# Bit-line coupling noise in an infinite array

**Conventions.** Parallel bit lines are numbered by the integer $n$. All are precharged to one level and then left floating; voltages $v_n$ are measured from that level. Every line has

- a capacitance $C_b$ to fixed conductors,
- a coupling capacitance $C_c$ to each of its two nearest neighbours,
- a cell capacitor $C_s$, joined to the line when the word line rises.

The far plate of $C_s$ is at a fixed potential. Write $C=C_b+C_s$. A cell stores the voltage $u_nV_s$ with $u_n=\pm1$, again measured from the precharge level, and $Q=C_sV_s$. Capacitances are linear, lines are equipotentials, and voltages are taken after charge sharing has settled and before the sense amplifier fires. Other couplings are left out of the model. Solutions are required to stay bounded as $|n|\to\infty$.

## Problem 1: Charge balance

Find the equation that fixes the $v_n$.

**Solution.** Before the word line rises, $v_n=0$ on all lines, so the signal charge sits on the cell: $Q_n=Qu_n$. Line and cell together form an isolated node afterwards, and its charge is conserved:

$$C_bv_n+C_sv_n+C_c(v_n-v_{n-1})+C_c(v_n-v_{n+1})=Q_n .$$

Collecting terms,

$$(C+2C_c)\,v_n-C_c\,(v_{n-1}+v_{n+1})=Q_n. \tag{1}$$

The equation is linear, so responses to separate charges add.

## Problem 2: A pattern of wave number $k$

Let $Q_n=Qe^{ikn}$. What capacitance does this pattern see?

**Solution.** Insert $v_n=\hat v\,e^{ikn}$ in (1). The neighbours contribute $e^{ik}+e^{-ik}=2\cos k$, so $\hat v=Q/C(k)$ with

$$C(k)=C+2C_c(1-\cos k). \tag{2}$$

Real patterns follow by taking the real part. Two cases for an open array, in which the word line meets a cell on every line:

- Solid data, $k=0$: $C(0)=C$. Neighbours move together and $C_c$ takes up no charge.
- Alternating data, $k=\pi$: $C(\pi)=C+4C_c$. Each of the two coupling capacitors carries twice the line voltage.

## Problem 3: A lone disturbance

Put a charge $q$ on line 0 and none on the others. Find $v_n$.

**Solution.** For $n\neq0$ the right side of (1) is zero. The trial $v_n\propto\lambda^{n}$ gives

$$\lambda+\frac1\lambda=2+\frac{C}{C_c}. \tag{3}$$

The two roots have product 1 and a sum above 2, so both are positive and one lies below 1. Call that one $\lambda$. Boundedness selects $v_n=v_0\lambda^{|n|}$.

At $n=0$, (1) and (3) give

$$q=v_0\,(C+2C_c-2C_c\lambda)=v_0\,C_c\left(\frac1\lambda-\lambda\right)\equiv v_0D .$$

From (3), $C=C_c(1-\lambda)^2/\lambda$ and $C+4C_c=C_c(1+\lambda)^2/\lambda$. Their product is $D^2$, and the ratio $C/D$ is $(1-\lambda)/(1+\lambda)$. Therefore

$$v_n=\frac{q}{D}\lambda^{|n|},\qquad D=\sqrt{C(C+4C_c)},\qquad \lambda=\frac{D-C}{D+C}. \tag{4}$$

The capacitance $D$ seen by the lone charge is the geometric mean of the solid and alternating values.

## Problem 4: The worst pattern in an open array

The amplifier compares line 0 with a reference that stays at the precharge level. Line 0 stores $u_0=+1$. Which data on the other lines leave the smallest signal?

**Solution.** Superpose (4):

$$v_0=\frac QD\sum_n\lambda^{|n|}u_n .$$

All weights are positive, so the minimum has $u_n=-1$ on every other line. This pattern is solid $-1$ data plus a lone charge $2Q$ on line 0. Hence

$$v_0^{\min}=Q\left(\frac2D-\frac1C\right). \tag{5}$$

The lone opposite bit is therefore a harder case than alternating data. Its signal keeps the correct sign if $D<2C$. Squaring gives $C+4C_c<4C$, or $C_c<\tfrac34C$.

## Problem 5: Folded array with floating reference lines

Let $F$ be half the pitch of both word lines and bit lines. A crossing then occupies $2F\times2F=4F^2$. In the folded array every second crossing along a word line carries a cell, so the area per cell is $8F^2$.

The selected word line puts data on the even lines. The odd lines are references. In this model each reference line is joined to a reference capacitor $C_s$ charged to the precharge level: it receives no signal charge, but has the same $C$ as a data line. It floats. Pair $m$ consists of data line $2m$ and reference line $2m+1$, and the amplifier reads

$$d_m=v_{2m}-v_{2m+1}.$$

From here on $u_m$ denotes the data bit of pair $m$. Find $d_m$ for solid and for alternating data.

**Solution.** Equation (1) holds on all lines, with $Q_{2m}=Qu_m$ and $Q_{2m+1}=0$.

*Solid data.* The charges are $Q,0,Q,0,\dots$, that is

$$Q_n=\frac Q2\left[1+(-1)^n\right].$$

This is half a solid pattern plus half an alternating one. By (2),

$$v_n=\frac Q2\left[\frac1C+\frac{(-1)^n}{C+4C_c}\right].$$

The first term is common to both lines of a pair and drops out of the difference:

$$d_m=\frac{Q}{C+4C_c}\qquad\text{(solid)}. \tag{6}$$

*Alternating data.* The charges are $Q,0,-Q,0,\dots$, or $Q_n=Q\cos(\pi n/2)$, so $k=\pi/2$. The reference lines stay at zero because their two neighbours move oppositely, and

$$u_md_m=\frac{Q}{C+2C_c}\qquad\text{(alternating)}. \tag{7}$$

The order of the open array is reversed: solid data now give less signal than alternating data. A solid pattern lifts each reference line from both sides.

## Problem 6: The worst pattern in the folded array

Pair 0 stores $u_0=+1$. Find the smallest $d_0$ over all data in the other pairs.

**Solution.** By (4), the bit of pair $p$ contributes $(Qu_p/D)\left(\lambda^{|2p|}-\lambda^{|2p-1|}\right)$ to $d_0$. Separating the two sides,

$$d_0=\frac{Q(1-\lambda)}{D}\left[u_0-\sum_{p\ge1}\lambda^{2p-1}u_p+\sum_{p\ge1}\lambda^{2p}u_{-p}\right]. \tag{8}$$

Pairs on the right act more strongly on the reference line and enter with a minus sign. Pairs on the left act more strongly on the data line and enter with a plus sign. The minimum has $u_p=+1$ on the right and $u_p=-1$ on the left: a step in the data, located at the pair being read.

The magnitudes of the noise weights add up to

$$\frac{\lambda+\lambda^2}{1-\lambda^2}=\frac{\lambda}{1-\lambda},$$

so, with (4) for $\lambda$,

$$d_0^{\min}=\frac QD(1-2\lambda)=\frac{Q\,(3C-D)}{D\,(D+C)}. \tag{9}$$

The sign is correct if $D<3C$, or $C_c<2C$. The open-array bound was $C_c<\tfrac34C$. In terms of $\lambda$, (5) reads $(Q/D)\left[1-2\lambda/(1-\lambda)\right]$. At equal $C$, $C_c$ and $Q$, the folded worst case is therefore larger by $(Q/D)\,2\lambda^2/(1-\lambda)$.

## Problem 7: Twisting the pairs

Divide the lines into four equal lengths. Let $a$ be the data line and $b$ the reference line of a pair. Between the lengths, pairs exchange places so that the left-to-right order is:

| Length | Even pairs | Odd pairs | Facing lines, even pair left | Facing lines, odd pair left |
|---|---|---|---|---|
| 1 | $ab$ | $ab$ | $b$–$a$ | $b$–$a$ |
| 2 | $ab$ | $ba$ | $b$–$b$ | $a$–$a$ |
| 3 | $ba$ | $ba$ | $a$–$b$ | $a$–$b$ |
| 4 | $ba$ | $ab$ | $a$–$a$ | $b$–$b$ |

Coupling is uniform along the length, and the crossings add no capacitance. Show that neighbour noise becomes common mode, and find $d_m$.

**Solution.** At each boundary between pairs, all four combinations of facing lines occur once. Each line thus couples to each line of an adjacent pair by $C_c/4$. The coupling inside a pair remains $C_c$. Charge balance reads

$$Ca_m+C_c(a_m-b_m)+\frac{C_c}4\sum_{m'=m\pm1}(2a_m-a_{m'}-b_{m'})=Qu_m,$$

$$Cb_m+C_c(b_m-a_m)+\frac{C_c}4\sum_{m'=m\pm1}(2b_m-a_{m'}-b_{m'})=0.$$

Subtract. The neighbour voltages cancel. The coupling inside the pair leaves $2C_cd_m$, the two adjacent pairs leave $C_cd_m$, and

$$d_m=\frac{Q\,u_m}{C+3C_c}. \tag{10}$$

No other pair's data appear. Half the sum of the two equations, with $c_m=(a_m+b_m)/2$, is

$$Cc_m+\frac{C_c}2\,(2c_m-c_{m-1}-c_{m+1})=\frac{Qu_m}2 .$$

Neighbour data thus enter through the common mode $c_m$, which the amplifier's difference rejects.

*Compared with the untwisted array.* Signal (10) exceeds the solid value (6), and the minimum (9) cannot exceed (6), since solid data are among the patterns compared. Twisting therefore raises the worst-case signal. It lowers the alternating-data signal (7).

*Role of the reference capacitor.* Without it, the second balance has $C_b$ in place of $C$, and subtraction gives

$$\left(C_b+\tfrac12C_s+3C_c\right)d_m+C_sc_m=Qu_m .$$

The common mode then feeds back into the difference. The cancellation in (10) rests on equal capacitance of the two lines.

## Problem 8: Numbers for the folded $8F^2$ array

Take a model array with assumed values $C_b=$ 50 fF, $C_s=$ 25 fF, $C_c=$ 15 fF and $V_s=$ 0.6 V.

(a) Find the signals for the patterns above.
(b) How much does one adjacent pair change $d_0$ when its bit flips?
(c) The amplifier needs an assumed input of 90 mV. With $C$ and $Q$ held fixed, how large may $C_c$ be, without and with the twist?

**Solution.** (a) The total ground capacitance is $C=$ 75.0 fF and the signal charge is $Q=$ 15.0 fC. Equation (4) gives $D=$ 101 fF and $\lambda=$ 0.146. Without coupling the signal would be $Q/C=$ 200 mV. The last column divides by this value.

| Array and data | Signal (mV) | Fraction of $Q/C$ |
|---|---|---|
| Open, solid | 200 | 1.00 |
| Open, alternating | 111 | 0.556 |
| Open, lone opposite bit (5) | 98.1 | 0.491 |
| Folded, alternating (7) | 143 | 0.714 |
| Folded, solid (6) | 111 | 0.556 |
| Folded, step (9) | 106 | 0.528 |
| Folded and twisted, any data (10) | 125 | 0.625 |

(b) A flip changes $u_p$ by 2. By (8), the right-hand pair changes $d_0$ by $2Q(1-\lambda)\lambda/D=$ 37.2 mV. The left-hand pair changes it by a factor $\lambda$ less, 5.42 mV. The right-hand pair's data line lies next to the reference line of pair 0; the left-hand pair's data line is separated from pair 0 by its own reference line. With the twist both changes are zero.

(c) *Untwisted.* By (9) a positive signal requires $D<3C$. In that range the numerator of (9) falls and the denominator rises as $D$ grows, so the signal falls. Since $D$ grows with $C_c$, the limit is reached when $d_0^{\min}$ equals the required input $d_r$. With $w=d_r/Q$, (9) becomes

$$wD^2+(wC+1)D-3C=0 .$$

The positive root is

$$D=\frac{-(wC+1)+\sqrt{(wC+1)^2+12wC}}{2w},\qquad C_c=\frac14\left(\frac{D^2}{C}-C\right).$$

This gives $D=$ 107 fF and $C_c=$ 19.7 fF.

*Twisted.* Equation (10) gives $C_c=(Q/d_r-C)/3=$ 30.6 fF. For this model array, twisting raises the permitted coupling by a factor of 1.55.

The worst-case signal falls with growing $C_c$ in all three arrays, most steeply in the open array and most slowly in the twisted one, which therefore reaches the required input last. The curves show (5), (9) and (10) against $C_c$, with $C=$ 75.0 fF and $Q=$ 15.0 fC held fixed; the vertical lines mark the two limits found in (c).

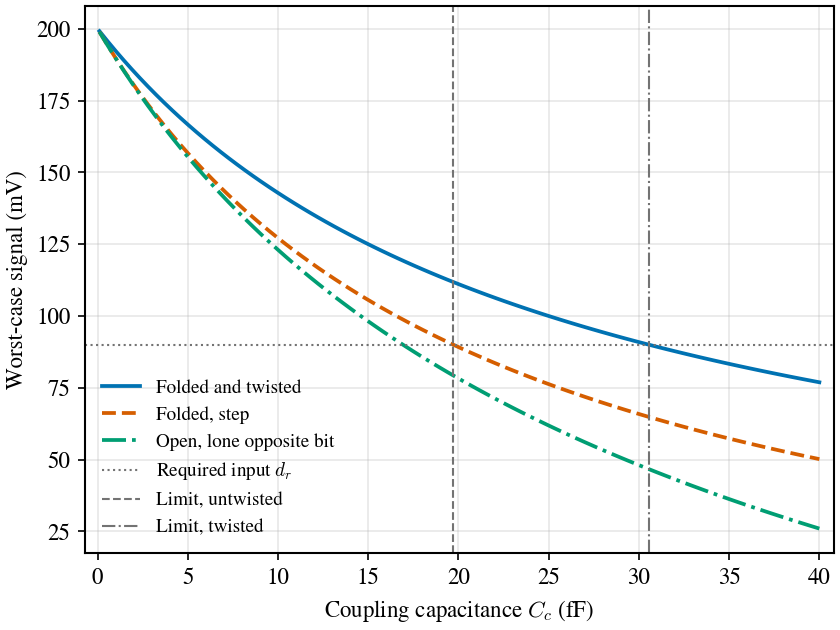

